# Energy scales of a laser-driven semiconductor

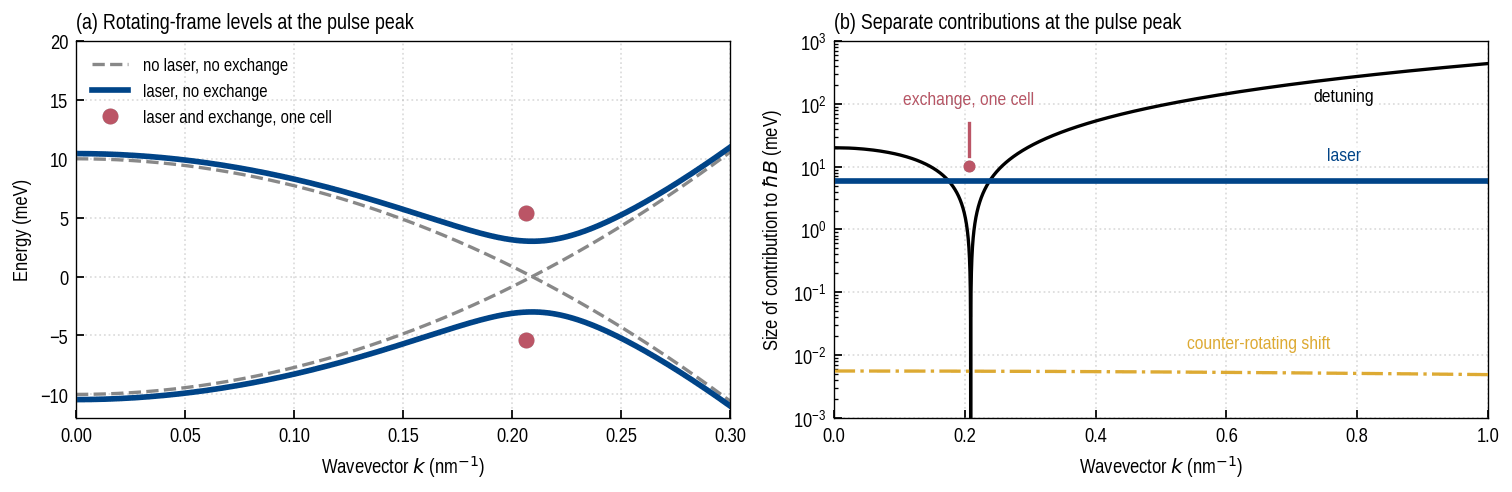

Take one valence and one conduction state at each wavevector $k$, a two-band model with rough parameters for CdTe. In a frame rotating with the light, what matters is the detuning, the pair energy minus the photon energy:

$$\Delta(k)=\frac{\hbar^2k^2}{2\mu}-20\ \text{meV},$$

with $\mu$ the reduced mass. The levels $\pm\Delta/2$ are the grey parabolas in (a). They cross where $\Delta=0$, which the logarithmic axis in (b) turns into a bottomless notch.

**Add the laser.** It couples the two states with strength $\Omega$, the height of the blue line in (b). Diagonalising the $2\times2$ Hamiltonian gives

$$E_\pm=\pm\tfrac12\sqrt{\Delta^2+\Omega^2}.$$

At the crossing only $\Omega$ survives, so the narrowest gap between the blue curves in (a) equals that height. Far away, each level moves by only about $\Omega^2/4|\Delta|$, already less than 0.5 meV at $k=0$. The laser outweighs the detuning only between the two black–blue crossings in (b), a window about 0.06 nm⁻¹ wide.

**Add the counter-rotating part of the light.** It misses resonance by about twice the photon energy, some 3.2 eV, so its shift is roughly $\Omega^2/(2\times3.2\ \text{eV})$. That is a thousandth of $\Omega$, negligible at every $k$ drawn. Even inside the notch, the laser coupling remains.

**Add exchange.** The excited pairs act back on each other. In the cell marked near resonance, this Hartree–Fock contribution is about 10 meV, larger than the laser's.

The contributions are components of a vector $\hbar\mathbf B$, whose length is the level splitting. With the small detuning here ignored, parallel laser and exchange vectors would give a splitting of about 16 meV, and perpendicular ones just under 12 meV. Now measure the distance between the red dots in (a). It is smaller than both, so exchange points partly *against* the laser, yet still widens the gap.

Near resonance, then, exchange cannot be treated as a small correction. How it varies with $k$ cannot be judged from one cell.